# Scaling of disordered electrons near two dimensions

## 1. What dimensional analysis fixes

Take noninteracting electrons in $d=2+\epsilon$ dimensions, with $0\le\epsilon\ll1$. Let $\sigma$ be the conductivity per spin, half the total. A cube of side $L$ has the dimensionless conductance per spin

$$g=\frac{h}{e^2}\,\sigma L^{\epsilon},\qquad t=\frac{1}{2\pi g}.$$

**Predict:** how does $t$ flow if $\sigma$ is constant?

Then $g\propto L^\epsilon$, so $-dt/d\ln L=\epsilon t$. Interference adds a loop term. For $t\ll1$ we take its leading form, with the coefficient at $d=2$, as a premise:

$$-\frac{dt}{d\ln L}=\epsilon t-A\,t^{\,n+1}.$$

| Class | Time reversal | Spin rotation | $A$ | $n$ |
|---|---|---|---|---|
| orthogonal | kept | kept | 2 | 1 |
| unitary | broken | spin conserved | 2 | 2 |
| symplectic | kept | broken | −1 | 1 |

## 2. Solve the flow once

**Predict:** which power of $t$ makes the flow linear?

Set $u=t^{-n}$. Then $du/d\ln L=n\epsilon u-nA$, and for $\epsilon>0$, starting from $u_0$ at $L_0$,

$$u=\frac{A}{\epsilon}+\left(u_0-\frac{A}{\epsilon}\right)\left(\frac{L}{L_0}\right)^{n\epsilon}.$$

For $A>0$ there is a fixed point $u^*=A/\epsilon$. Deviations from it grow as $L^{1/\nu}$ with $\nu=1/(n\epsilon)$:

- orthogonal: $t^*=\epsilon/2$, $\nu=1/\epsilon$;
- unitary: $t^*=\sqrt{\epsilon/2}$, $\nu=1/(2\epsilon)$.

For the symplectic class, $\epsilon t+t^2>0$ at every $t>0$, so this leading-order flow has no fixed point at positive $t$.

## 3. Short and long scales near criticality

For $A>0$ define $\xi=L_0\,|u_0/u^*-1|^{-\nu}$. The solution becomes

$$g=g^*\left[1\pm(L/\xi)^{n\epsilon}\right]^{1/n},$$

with plus for $t_0<t^*$ and minus for $t_0>t^*$. Since $u_0/u^*-1\simeq n(t^*-t_0)/t^*$ near the fixed point, $\xi\propto|t_0-t^*|^{-\nu}$.

**Predict:** what are the two limits of the plus branch?

- $L\ll\xi$: $g\simeq g^*\left[1+\frac1n(L/\xi)^{n\epsilon}\right]$, critical.
- $L\gg\xi$: $g\simeq g^*(L/\xi)^\epsilon\left[1+\frac1n(L/\xi)^{-n\epsilon}\right]$, metallic.

These expansions require $(L/\xi)^{n\epsilon}$ to be small or large, respectively. The crossover is at $L=\xi$, with a width in $\ln L$ of order $1/(n\epsilon)$.

The full plus branch is compared with its critical and metallic expansions for the unitary class, $n=2$, as $g/g^*$ against $(L/\xi)^{2\epsilon}$. Each expansion joins the full curve on its own side of the crossover and departs from it on the other. The two cross at $L=\xi$, where both lie above the full result by 6.1 percent.

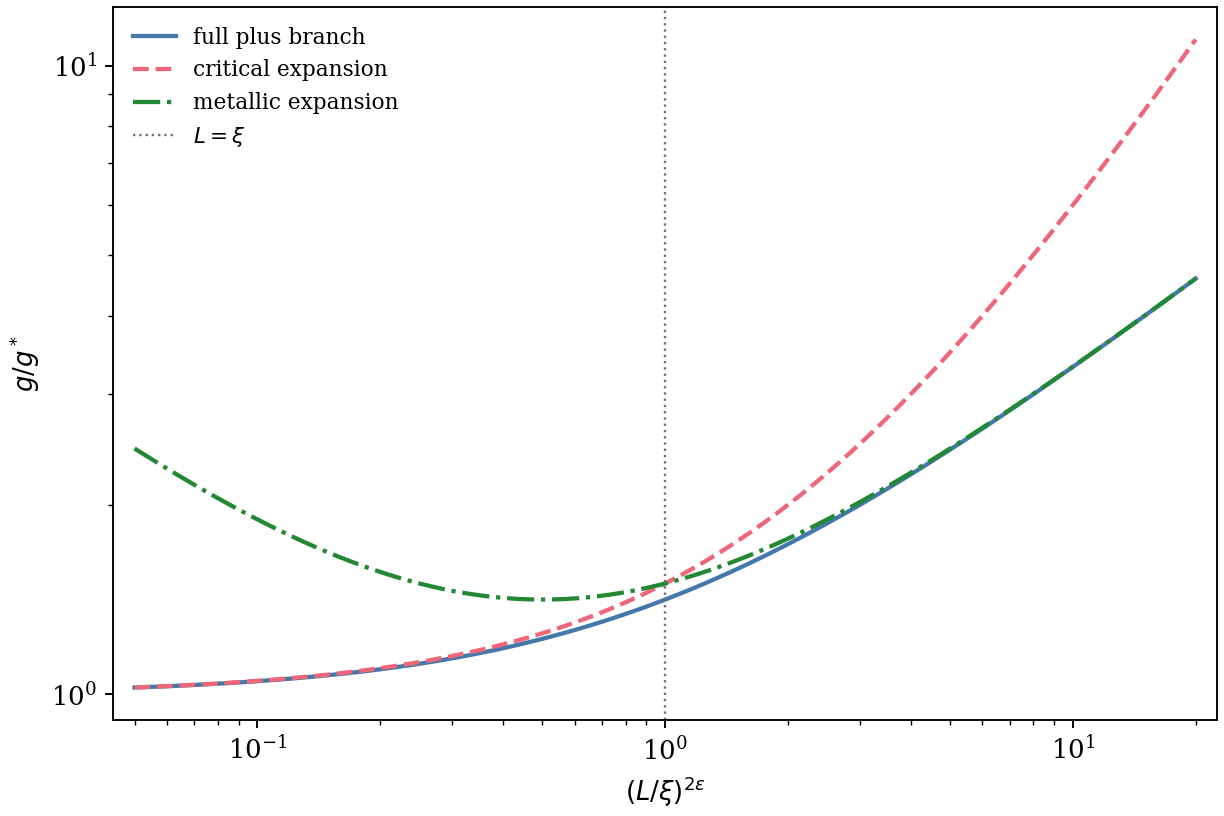

In the metal, $\sigma\to(e^2/h)\,g^*\xi^{-\epsilon}$. Hence $\sigma\propto(t^*-t_0)^s$ with

$$s=\nu(d-2)=\frac1n,$$

which is 1 for the orthogonal and 1/2 for the unitary class, at leading order.

The minus branch reaches $g=0$ at $L=\xi$. There $t$ diverges, so the premise $t\ll1$ fails before that point.

## 4. The antilocalising flow

For the symplectic class, divide $g$ by its classical growth:

$$\frac{\sigma(L)}{\sigma(L_0)}=1+\frac{t_0}{\epsilon}\left[1-\left(\frac{L}{L_0}\right)^{-\epsilon}\right].$$

**Predict:** what happens when $\epsilon\ln(L/L_0)$ is small, and when it is large?

- Small: the ratio is $1+t_0\left[\ln(L/L_0)-\frac{\epsilon}{2}\ln^2(L/L_0)\right]$ to first order in $\epsilon$.
- Large: it saturates at $1+t_0/\epsilon$.

The crossover length is $L_0e^{1/\epsilon}$. A second crossover lies at $t_0=\epsilon$. For $t_0\ll\epsilon$ the total enhancement is a small correction $t_0/\epsilon$; for $\epsilon\ll t_0\ll1$ the saturated ratio is $t_0/\epsilon$, plus a correction of 1.

At $\epsilon=0$ the logarithm does not saturate: $2\pi g=2\pi g_0+\ln(L/L_0)$.

## 5. Numbers for a model metal film

Consider a phase-coherent model film, thinner than $L_0$, so $\epsilon=0$. Its assumed parameters are a starting scale $L_0=$ 5 nm, a spin-orbit length $L_{so}=$ 20 nm and a sheet resistance $R_0=$ 1000 Ω at $L_0$. We assume a sharp switch from orthogonal to symplectic flow at $L_{so}$.

Both spins conduct, so $R=h/(2e^2g)$. This gives $2\pi g_0=$ 81.1 and $t_0=$ 0.0123.

**Predict:** does the resistance first rise or fall?

For $L>L_{so}$,

$$2\pi g=2\pi g_0-2\ln\frac{L_{so}}{L_0}+\ln\frac{L}{L_{so}}.$$

It rises to 1035 Ω at $L_{so}$, then falls to 977.9 Ω at $L=$ 2000 nm.

The resistance returns to $R_0$ when the two logarithmic terms cancel:

$$L_r=\frac{L_{so}^3}{L_0^2},$$

here 320 nm. This length does not depend on $R_0$.

**Predict:** how far must $L$ grow before antilocalisation doubles the conductance found at $L_{so}$?

The condition is $\ln(L/L_{so})=2\pi g(L_{so})=$ 78.3. At much larger logarithms, $g\simeq\ln(L/L_{so})/(2\pi)$, and the leading relative correction is $2\pi g(L_{so})/\ln(L/L_{so})$. Thus the film at 2000 nm lies in the weak-correction regime, where its conductance has grown since $L_{so}$ by the fraction 0.0588.